# Two-band correction to the depletion-barrier exponent

I calculate the tunnelling exponent of an electron that crosses the depletion layer of a metal contact to an n-type semiconductor. I use a decay constant that takes account of both edges of the gap, and I compare the result with the one-band exponent, which follows from a parabolic conduction band.

## Premises and conventions

The metal fills $x<0$ and the semiconductor $x>0$. Units are SI, $q>0$ is the elementary charge, and barrier heights are energies. The zero of energy is the conduction edge in the neutral bulk. An electron has energy $\eta\ge 0$, and its depth below the local conduction edge $E_c(x)$ is

$$e(x)=E_c(x)-\eta .$$

1. **Depletion.** Ionised donors of uniform density $N$ fill a layer $0<x<W$ that contains no free carriers and has permittivity $\varepsilon_s$. Beyond $W$ the field vanishes. The band profile is the electrostatic one of this charge, with no image term.
2. **Barrier.** The conduction edge at the interface lies a fixed energy $\phi_B$ above the Fermi level of the metal.
3. **Bands.** One conduction band and one valence band, separated by a gap $E_g$, are coupled by a term linear in the wave number. The electrostatic potential shifts both bands equally.
4. **Tunnelling.** The electron crosses elastically and at normal incidence. I keep the leading semiclassical order and write the transmission as $\exp(-G)$, with unit prefactor.
5. **Range.** The total band bending $\Phi=E_c(0)$ satisfies $0<\Phi<E_g$, so the whole forbidden path lies inside the gap.

To relate $\Phi$ to $\phi_B$, let the bulk Fermi level lie $\zeta$ above the bulk conduction edge. A forward bias $V$ raises this Fermi level by $qV$ relative to that of the metal. The metal Fermi level is then at $\zeta-qV$, and premise 2 gives

$$\Phi=\phi_B+\zeta-qV. \tag{1}$$

Thus $\Phi=\phi_B$ at zero bias when the Fermi level coincides with the bulk band edge.

## Step 1: the shape of the barrier

The energy of an electron is $-q$ times the electrostatic potential, so Poisson's equation in the depletion layer reads $E_c''=q^2N/\varepsilon_s$. I integrate twice with $E_c(W)=0$ and $E_c'(W)=0$, and fix $W$ from $E_c(0)=\Phi$:

$$E_c(x)=\frac{q^2N}{2\varepsilon_s}(W-x)^2,\qquad W=\sqrt{\frac{2\varepsilon_s\Phi}{q^2N}}. \tag{2}$$

An electron with $0\le\eta<\Phi$ is in the forbidden region from the interface, where $e=\Phi-\eta$, to the turning point $x_t$, where $e=0$.

## Step 2: the dispersion in the gap

I express premise 3 by the Hamiltonian

$$H=\begin{pmatrix}E_c & \hbar Pk\\ \hbar Pk & E_c-E_g\end{pmatrix},$$

where $k$ is the wave number and $P$ is a constant with the dimension of velocity. For constant $E_c$ its upper eigenvalue is

$$E_+=E_c-\frac{E_g}{2}+\sqrt{\frac{E_g^2}{4}+\hbar^2P^2k^2}=E_c+\frac{\hbar^2P^2k^2}{E_g}+O(k^4).$$

I define the band-edge mass $m$ by equating the quadratic term to $\hbar^2k^2/2m$, which gives $P^2=E_g/2m$.

Inside the gap I put $k=i\kappa$. The diagonal elements of $H-\eta$ are $e$ and $e-E_g$, and each off-diagonal element is $i\hbar P\kappa$. A nonzero solution requires

$$\det(H-\eta)=\hbar^2P^2\kappa^2-e(E_g-e)=0.$$

Eliminating $P$, I obtain

$$\frac{\hbar^2\kappa^2}{2m}=e\left(1-\frac{e}{E_g}\right). \tag{3}$$

The decay constant vanishes at both band edges, $e=0$ and $e=E_g$. Letting $E_g\to\infty$ at fixed $m$ gives the one-band value $\kappa_1=\sqrt{2me}/\hbar$. The two-band value is

$$\kappa_2=\kappa_1\sqrt{1-e/E_g}. \tag{4}$$

## Step 3: the exponent as an integral over energy

When $E_c$ varies with position, I replace $\hbar k$ by $-i\hbar\,d/dx$ and try $\psi=a(x)\exp[-S(x)/\hbar]$, with a two-component amplitude $a$. Then

$$-i\hbar\,\psi'=(iS'a-i\hbar a')\exp(-S/\hbar).$$

At leading order in $\hbar$ the term in $a'$ drops out. What remains is the eigenvalue problem of step 2 with $\kappa=S'/\hbar$, so equation (3) holds at each point with the local depth $e(x)$. The wave decays across the barrier by $\exp(-\int\kappa\,dx)$, and its squared modulus by the square of this factor. Hence

$$G_2(\eta)=2\int_0^{x_t}\kappa_2\,dx. \tag{5}$$

The depth $e$ falls monotonically along the path, so I can use it as the integration variable. From equation (2),

$$W-x=\sqrt{\frac{2\varepsilon_s(e+\eta)}{q^2N}},\qquad |dx|=\sqrt{\frac{\varepsilon_s}{2q^2N}}\;\frac{de}{\sqrt{e+\eta}}.$$

Multiplying by $2\kappa_1$ collects all the constants into one energy:

$$2\kappa_1|dx|=\sqrt{\frac{e}{e+\eta}}\;\frac{de}{E_{00}},\qquad E_{00}=\frac{q\hbar}{2}\sqrt{\frac{N}{m\varepsilon_s}}. \tag{6}$$

With equation (4), the exponent becomes

$$G_2(\eta)=\frac{1}{E_{00}}\int_0^{\Phi-\eta}\sqrt{\frac{e}{e+\eta}}\;\sqrt{1-\frac{e}{E_g}}\;de. \tag{7}$$

The one-band exponent $G_1(\eta)$ is the same integral without the second square root.

## Step 4: evaluation at the bulk band edge

I define the band-edge exponent as the limit $\eta\to0^+$. The integrand of equation (7) lies between 0 and 1 on a bounded interval, so dominated convergence lets me take the limit under the integral. The first square root tends to 1 for each $e>0$. For one band this leaves

$$G_1(0)=\frac{\Phi}{E_{00}}. \tag{8}$$

For two bands I substitute $v=1-e/E_g$, with $de=-E_g\,dv$:

$$G_2(0)=\frac{1}{E_{00}}\int_0^{\Phi}\sqrt{1-\frac{e}{E_g}}\;de=\frac{E_g}{E_{00}}\int_{1-\Phi/E_g}^{1}\sqrt v\;dv.$$

The antiderivative of $\sqrt v$ is $\tfrac23v^{3/2}$, so under premises 1 to 5

$$\boxed{G_2(0)=\frac{2E_g}{3E_{00}}\left[1-\left(1-\frac{\Phi}{E_g}\right)^{3/2}\right]} \tag{9}$$

For $V=0$ and $\zeta=0$, equation (1) replaces $\Phi$ by $\phi_B$ in both exponents.

## Step 5: the two-band exponent is the smaller one

I put $u=\Phi/E_g$ and $e=\Phi t$. The ratio of the exponents is

$$r(u)=\frac{G_2(0)}{G_1(0)}=\int_0^1\sqrt{1-ut}\;dt=\frac{2}{3u}\left[1-(1-u)^{3/2}\right]. \tag{10}$$

For each $t>0$ the integrand decreases strictly with $u$. The ratio therefore falls from 1 as $u\to0$ to $2/3$ as $u\to1$, and throughout the range of premise 5

$$\frac23\,\frac{\Phi}{E_{00}}<G_2(0)<\frac{\Phi}{E_{00}}. \tag{11}$$

The integrand is also strictly concave in $t$. It lies below its tangent at $t=0$, which is $1-ut/2$, and above the chord joining its end values 1 and $\sqrt{1-u}$. Integrating these two straight lines gives

$$\frac{1+\sqrt{1-u}}{2}<r(u)<1-\frac u4. \tag{12}$$

Integrating the binomial series of the square root term by term gives $r=1-u/4-u^2/24+O(u^3)$. The reduction of the exponent, $\Delta G(\eta)=G_1(\eta)-G_2(\eta)$, thus obeys

$$\Delta G(0)=(1-r)\frac{\Phi}{E_{00}}>\frac{\Phi^2}{4E_gE_{00}}, \tag{13}$$

and the right-hand side is its leading term for small $u$.

## Step 6: consequences

**Doping.** The ratio $r$ contains neither $N$ nor $m$. At fixed $\Phi$, the two-band exponent is therefore proportional to $N^{-1/2}$, like the one-band exponent, with a coefficient smaller by the factor $r$.

**Apparent mass.** Since $G_1(0)\propto\sqrt m$, the one-band formula reproduces equation (9) at a given $\Phi$ if I replace $m$ by $r^2m$. With that mass held fixed, its slope with respect to $\Phi$ is $r/E_{00}$. Differentiating equation (9) gives instead

$$\frac{\partial G_2(0)}{\partial\Phi}=\frac{\sqrt{1-u}}{E_{00}}. \tag{14}$$

Equation (12) implies $r>\sqrt{1-u}$, so no constant mass in the one-band formula matches both the value and the slope of the two-band exponent.

**Contact resistivity.** For $0<\eta<\Phi$, equation (7) gives

$$\Delta G(\eta)=\frac{1}{E_{00}}\int_0^{\Phi-\eta}\sqrt{\frac{e}{e+\eta}}\left[1-\sqrt{1-\frac{e}{E_g}}\right]de.$$

The integrand is positive. Raising $\eta$ lowers it and shortens the interval, so $0<\Delta G(\eta)<\Delta G(0)$. For $\eta\ge\Phi$ there is no forbidden region, and both exponents are zero.

I now add one premise. The zero-bias conductance per unit area is a weighted integral of the normal-incidence transmission,

$$\frac{1}{\rho_{c,j}}=\int_0^\infty w(\eta)\exp[-G_j(\eta)]\,d\eta,\qquad j=1,2,$$

where the supply weight $w$ is positive, integrable and the same for both dispersions. The two-band integrand is the one-band integrand times $\exp[\Delta G(\eta)]$. Integrating the bounds on this factor gives, for the specific contact resistivities,

$$1<\frac{\rho_{c,1}}{\rho_{c,2}}<\exp[\Delta G(0)]. \tag{15}$$

The second band lowers the resistivity, and the band-edge correction sets an upper bound on the factor by which it does so.

## Numerical illustration: n-Si

I take a barrier $\phi_B$ of 0.65 eV at zero bias and the compiled static dielectric constant of Si, 11.7 (Ioffe Institute). I assume a donor density of 2 × 10¹⁹ cm⁻³, a band-edge mass of 0.3 free-electron masses, and $\zeta=0$, so that $\Phi=\phi_B$. Equations (2) and (6) then give a depletion width of 6.48 nm and an $E_{00}$ of 44.3 meV.

The model has a single gap, whereas the compiled values for Si include a fundamental gap of 1.12 eV (Wing 2021) and a direct gap of 3.35 eV (Tiago 2004). I assume that $E_g$ is the fundamental gap, and I carry the direct gap along to show how the result depends on this choice. Both satisfy premise 5. Because they rest on these assumptions, the numbers below belong to the model.

| Quantity | One band | Two bands, fundamental gap | Two bands, direct gap |
|---|---|---|---|
| $u=\phi_B/E_g$ | 0 | 0.580 | 0.194 |
| Ratio $r$ | 1 | 0.836 | 0.950 |
| Band-edge exponent | 14.67 | 12.27 | 13.93 |
| Reduction $\Delta G(0)$ | 0 | 2.40 | 0.74 |
| Transmission gain $\exp[\Delta G(0)]$ | 1 | 11.0 | 2.09 |
| Apparent mass $r^2m$, in free-electron masses | 0.3 | 0.210 | 0.271 |
| Slope with respect to $\Phi$, in eV⁻¹ | 22.6 | 14.6 | 20.3 |

With the fundamental gap, the ratio 0.836 lies between the bounds 0.824 and 0.855 of equation (12), and the reduction 2.40 exceeds the leading term 2.13 of equation (13). The exponent falls by 16.4 percent, which raises the band-edge transmission from 4.3 × 10⁻⁷ to 4.7 × 10⁻⁶. By equation (15), the one-band contact resistivity of this model exceeds the two-band one by a factor between 1 and 11.0.

The plot below shows the band-edge exponents of equations (8) and (9) against the band bending $\Phi$, with $E_{00}$ held at 44.3 meV. Both two-band curves fall further below the one-band line as $\Phi$ grows, and with the fundamental gap the ratio approaches $2/3$ as $\Phi\to E_g$. The one-band line drawn with a fixed apparent mass of 0.210 free-electron masses meets the fundamental-gap curve at $\Phi=\phi_B$, or 0.65 eV, but is steeper there, so it matches the value and misses the slope.

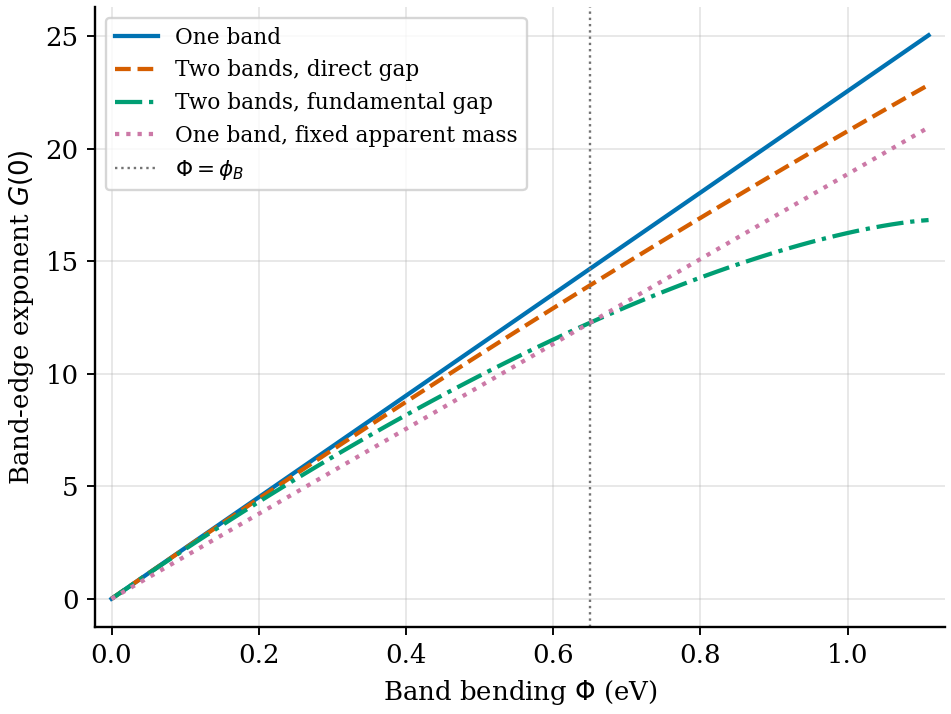

